\section*{Threshold shift from a donor sheet beneath an inversion channel}

\textbf{Result.} A p-type body has the uniform density $N_A$ of ionised acceptors. A sheet of $D$ ionised donors per unit area lies at depth $d$ below the oxide interface. At a fixed surface potential $\psi_s>0$ the sheet changes the threshold voltage by
\begin{equation}
\Delta V_T=V_T(D)-V_T(0)=\frac{q}{C_{ox}}\left[N_A(W-W_0)-D\right],
\label{eq:main}
\end{equation}
where the depletion widths with and without the sheet are
\begin{equation}
W=\sqrt{W_0^2+\frac{2Dd}{N_A}},\qquad W_0=\sqrt{\frac{2\varepsilon\psi_s}{qN_A}},\qquad 0\le d\le W_0 .
\label{eq:widths}
\end{equation}
For $d>0$ the potential falls monotonically from the interface into the body if and only if
\begin{equation}
\left(\frac{D}{N_A}\right)^2+d^2\le W_0^2 .
\label{eq:surface}
\end{equation}

\textbf{Conventions and premises.} The coordinate $x$ runs from the interface into the body, $q>0$ is the elementary charge, $\varepsilon$ is the permittivity of the semiconductor, and $C_{ox}$ is the oxide capacitance per unit area. The potential $\psi$ is zero in the neutral body, and $F=-d\psi/dx$ is the field. Source and body are grounded. The problem is one-dimensional. The layer $0<x<W$ holds no mobile charge, the region $x>W$ is neutral, and the channel charge at threshold is set to zero. Threshold means $\psi(0)=\psi_s$, with the same $\psi_s$ with and without the sheet. Gate material, oxide and fixed interface charge are the same in both cases.

\subsection*{Problem 1: surface potential}
The depletion edge lies at $W\ge d$. Show that
\begin{equation}
\psi_s=\frac{q}{\varepsilon}\left(\frac{N_AW^2}{2}-Dd\right).
\label{eq:psi}
\end{equation}

\textbf{Solution.} The field vanishes at $W$. Gauss's law between $x$ and $W$ gives
\begin{equation}
F(x)=\frac{q}{\varepsilon}\times
\left\{\begin{array}{ll}
N_A(W-x)-D, & 0<x<d,\\
N_A(W-x), & d<x<W.
\end{array}\right.
\label{eq:field}
\end{equation}
The surface potential is the integral of $F$ from $0$ to $W$. The acceptors contribute $qN_AW^2/(2\varepsilon)$. The donors lower the field by $qD/\varepsilon$ over the length $d$ and so contribute $-qDd/\varepsilon$. The sum is (\ref{eq:psi}).

\subsection*{Problem 2: depletion width}
Derive (\ref{eq:widths}) and show that the sheet lies inside the depletion layer it helps to set.

\textbf{Solution.} For $D=0$, equation (\ref{eq:psi}) reads $\psi_s=qN_AW_0^2/(2\varepsilon)$, which gives $W_0$. Equating this to (\ref{eq:psi}) at the same $\psi_s$ gives
\begin{equation}
W^2=W_0^2+\frac{2Dd}{N_A},
\end{equation}
whose positive root is $W$. Since $D\ge0$ and $d\le W_0$, it follows that $W\ge W_0\ge d$, as Problem 1 required.

\subsection*{Problem 3: threshold shift}
Derive (\ref{eq:main}).

\textbf{Solution.} The charge per unit area in the depletion layer is $Q=q(D-N_AW)$. Let $Q_f$ be the fixed charge per unit area at the interface. By Gauss's law the voltage across the oxide, counted from gate to interface, is $-(Q+Q_f)/C_{ox}$. With the work-function difference between gate and neutral body written as the voltage $\phi_{ms}$, the gate voltage at threshold is
\begin{equation}
V_T=\phi_{ms}-\frac{Q_f}{C_{ox}}+\psi_s+\frac{q(N_AW-D)}{C_{ox}} .
\end{equation}
The first three terms are the same with and without the sheet. Subtracting the value at $D=0$, where $W=W_0$, leaves (\ref{eq:main}). The donors lower the threshold by $qD/C_{ox}$, and the acceptors uncovered between $W_0$ and $W$ give part of this back.

\subsection*{Problem 4: sign and small-dose slope}
Show that the shift is negative for $D>0$ and $d<W_0$, and find its slope at $D=0$.

\textbf{Solution.} From $W^2-W_0^2=2Dd/N_A$ follows $N_A(W-W_0)=2Dd/(W+W_0)$. Hence
\begin{equation}
\Delta V_T=-\frac{qD}{C_{ox}}\left(1-\frac{2d}{W+W_0}\right).
\label{eq:factored}
\end{equation}
Because $W\ge W_0>d$, the bracket is positive and the shift is negative. As $D\to0$, $W\to W_0$ and
\begin{equation}
\left.\frac{d\,\Delta V_T}{dD}\right|_{D=0}=-\frac{q}{C_{ox}}\left(1-\frac{d}{W_0}\right).
\label{eq:slope}
\end{equation}
For $d>0$ and $D>0$ the width $W$ exceeds $W_0$, so the bracket in (\ref{eq:factored}) exceeds $1-d/W_0$. The linear estimate therefore understates the magnitude of the shift.

\subsection*{Problem 5: a donor layer of finite thickness}
Replace the sheet by a donor profile $n(x)$ that is zero outside $0\le x\le W_0$. Show that (\ref{eq:main}) still holds with
\begin{equation}
D=\int_0^{W_0}n(x)\,dx,\qquad d=\frac{1}{D}\int_0^{W_0}x\,n(x)\,dx .
\end{equation}

\textbf{Solution.} A slice of dose $n(x)\,dx$ at depth $x$ acts as a sheet and contributes $-qx\,n(x)\,dx/\varepsilon$ to the surface potential. Poisson's equation is linear in the charge, so at a given $W$ the slices add up to $-qDd/\varepsilon$. This is the donor term of (\ref{eq:psi}). The total charge is again $q(D-N_AW)$. Both steps that led to (\ref{eq:main}) are unchanged, and $d$ is now the centroid of the profile.

\subsection*{Problem 6: condition for a monotonic potential}
Derive (\ref{eq:surface}) for a sheet at $d>0$.

\textbf{Solution.} The potential falls monotonically if $F\ge0$ throughout the depletion layer. By (\ref{eq:field}) this holds for $d<x<W$. For $0<x<d$ the field decreases with $x$, so the condition is set by its limit at $d$ from the interface side:
\begin{equation}
N_A(W-d)\ge D\quad\Longleftrightarrow\quad W\ge d+\frac{D}{N_A}.
\end{equation}
Both sides of the last inequality are nonnegative. Squaring and inserting (\ref{eq:widths}) gives
\begin{equation}
W_0^2+\frac{2Dd}{N_A}\ge d^2+\frac{2Dd}{N_A}+\left(\frac{D}{N_A}\right)^2 .
\end{equation}
The mixed terms cancel, and (\ref{eq:surface}) remains. If it is violated, the field is negative just before the sheet and positive just behind it, so the potential has a local maximum at the sheet.

\subsection*{Problem 7: dose for a required shift}
Find the dose that gives $\Delta V_T=-V_*$ with $V_*>0$ at a given depth $d$.

\textbf{Solution.} Define the length $t=C_{ox}V_*/(qN_A)$. Equation (\ref{eq:main}) becomes $D/N_A=W-W_0+t$. Inserting this into (\ref{eq:widths}) and completing the square gives
\begin{equation}
(W-d)^2=(W_0-d)^2+2td .
\end{equation}
Since $W\ge d$, the positive root applies, and
\begin{equation}
D=N_A\left[t-(W_0-d)+\sqrt{(W_0-d)^2+2td}\,\right].
\label{eq:dose}
\end{equation}
For $d>0$ the dose found in this way has to be checked against (\ref{eq:surface}) if a monotonic potential is required.

\subsection*{Problem 8: arsenic counter-doping in a lightly doped 4H-SiC body}
A 4H-SiC body at $300$ K has $N_A=10^{16}\ \mathrm{cm^{-3}}$ and carries an oxide of thickness $50$ nm. Arsenic is modelled as a donor sheet of dose $D=2 \times 10^{11}\ \mathrm{cm^{-2}}$, with one ionised donor assumed per arsenic atom. Find (a) the surface potential at threshold and $W_0$, (b) the threshold shift for depths of $0$, $50$ and $200$ nm, and (c) the dose that gives a shift of $-0.5$ V at a depth of $50$ nm.

The band gap is $E_g=3.26$ eV (compiled value, Deguchi 2016), used here at the stated temperature. The model assumes equal effective densities of states $N_c=N_v=N_{e}=2 \times 10^{19}\ \mathrm{cm^{-3}}$, relative permittivities of $10$ for the body and $4$ for the oxide, full ionisation of the acceptors, and Boltzmann statistics. Threshold is set where the electron density at the interface equals $N_A$.

\textbf{Solution.} (a) The electron density in the neutral body is $n_i^2/N_A$ with $n_i^2=N_{e}^2\exp(-E_g/k_BT)$. At the interface it is larger by the factor $\exp(q\psi_s/k_BT)$. Setting the product equal to $N_A$ gives
\begin{equation}
\psi_s=\frac{E_g}{q}-\frac{2k_BT}{q}\ln\frac{N_{e}}{N_A}.
\end{equation}
The result is $\psi_s=2.87$ V, and (\ref{eq:widths}) gives $W_0=563$ nm.

(b) The oxide capacitance is $C_{ox}=70.8\ \mathrm{nF/cm^2}$. Equations (\ref{eq:widths}) and (\ref{eq:main}) give

\begin{center}
\begin{tabular}{ccc}
\hline
$d$ (nm) & $W$ (nm) & $\Delta V_T$ (V)\\
\hline
$0$ & $563$ & $-0.452$\\
$50$ & $580$ & $-0.413$\\
$200$ & $630$ & $-0.301$\\
\hline
\end{tabular}
\end{center}

The length $D/N_A$ is $200$ nm. At the largest depth, $\sqrt{(D/N_A)^2+d^2}=283$ nm, which is less than $W_0$. Condition (\ref{eq:surface}) thus holds in all three rows. At the depth of $50$ nm the slope (\ref{eq:slope}) multiplied by $D$ gives $-0.412$ V, smaller in magnitude than the full shift, as Problem 4 requires.

The full shift (\ref{eq:main}) is compared with the linear estimate, the slope (\ref{eq:slope}) multiplied by $D$, as the sheet depth $d$ varies at fixed $D=2 \times 10^{11}\ \mathrm{cm^{-2}}$, $N_A=10^{16}\ \mathrm{cm^{-3}}$ and oxide thickness 50 nm, with the other parameters as above. Both shifts shrink in magnitude as the sheet is placed deeper. They agree at the interface, and the linear estimate falls increasingly short of the full shift with depth.

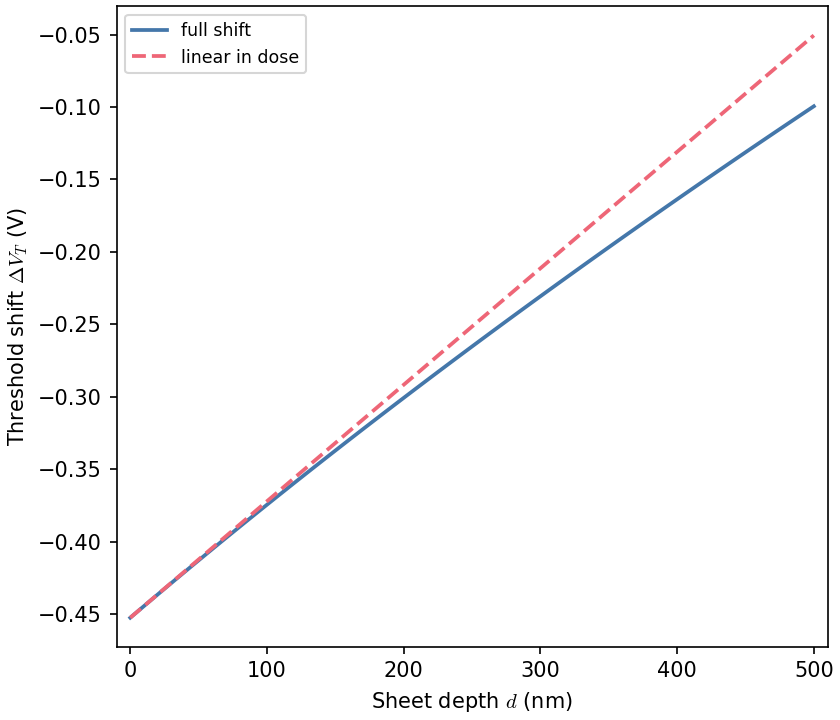

(c) The required shift corresponds to $t=221$ nm, and (\ref{eq:dose}) gives
\begin{equation}
D=2.42 \times 10^{11}\ \mathrm{cm^{-2}} .
\end{equation}
For this dose $\sqrt{(D/N_A)^2+d^2}=247$ nm, again less than $W_0$, so the potential falls monotonically from the interface. These shifts and doses are results of the model with its assumed parameters. By Problem 5, the shifts in (b) and the dose in (c) also apply to an arsenic layer of finite thickness within $0\le x\le W_0$ if $d$ is its centroid.